In a crystal held together by springs between neighbouring atoms, the frequencies depend on how strongly each spring resists sideways displacement as well as stretching. The spring ratio $\rho$ expresses this balance. At $\rho=0$ a spring is equally stiff in all directions; at $\rho=1$ it resists only displacement along the bond. The example is a nearest-neighbour model of the silicon lattice, with its highest vibration quantum set to 65 meV. Panel (a) was calculated with a single value of $\rho$, which can be recovered from the curves.

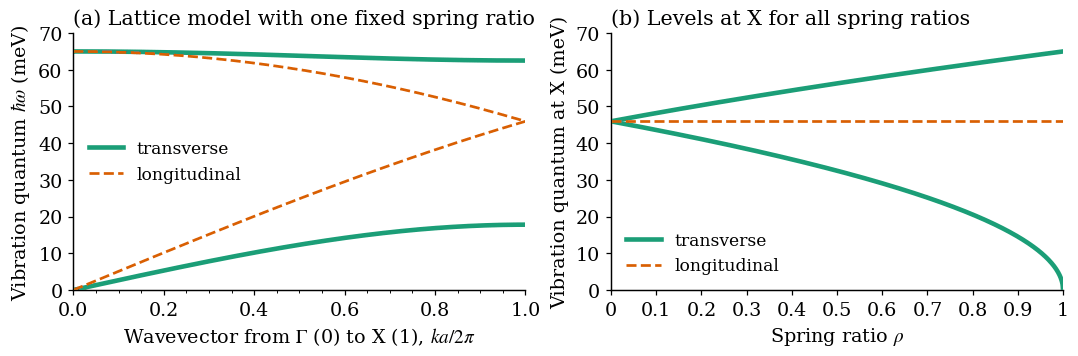

The place to read is the right edge of (a), the zone-boundary point X. Take the height of the lower teal curve there, find the same height on the falling teal branch in (b), and go down to the axis. The result is $\rho\approx0.85$. The upper teal branch gives a consistent but less precise answer: near this ratio, a reading error of 1 meV shifts $\rho$ by about 0.06 on the upper branch, but only by about 0.02 on the steeper lower one.

The dashed curves carry no information about $\rho$. Each atom has two neighbours on its forward side along the wavevector and two on its backward side. At X, these two pairs act with opposite phase. For longitudinal motion their couplings cancel, so the two dashed branches meet whatever the ratio. For transverse motion, the part of the coupling that links the two sideways directions has opposite signs in the two pairs. The reversed phase makes these parts add, and the levels split according to

$$\hbar\omega_\pm=(65\ \text{meV})\sqrt{\frac{1\pm\rho}{2}} .$$

The other end of (a) offers a separate check. Near $\Gamma$, where the wavelength is long, the initial slope of the lower transverse curve divided by that of the rising longitudinal curve equals $\sqrt{1-\rho^2}$. At 0.2 on the wavevector axis, the teal curve stands about half as high as the dashed one. This gives $\rho\approx\sqrt{1-0.5^2}\approx0.87$, in agreement with the reading at X within the accuracy of the eye.

The ratio translates directly into the anisotropy of one spring. Its sideways stiffness divided by its stiffness along the bond is

$$\frac{1-\rho}{1+2\rho}=\frac{0.15}{2.70}\approx0.06 .$$

This small resistance alone keeps the lower transverse mode at X away from zero, the value it reaches at the right edge of (b). Because frequency grows as the square root of stiffness, a weak sideways force has a large effect on the curve. The value found characterises the model; it is not a measured property of silicon.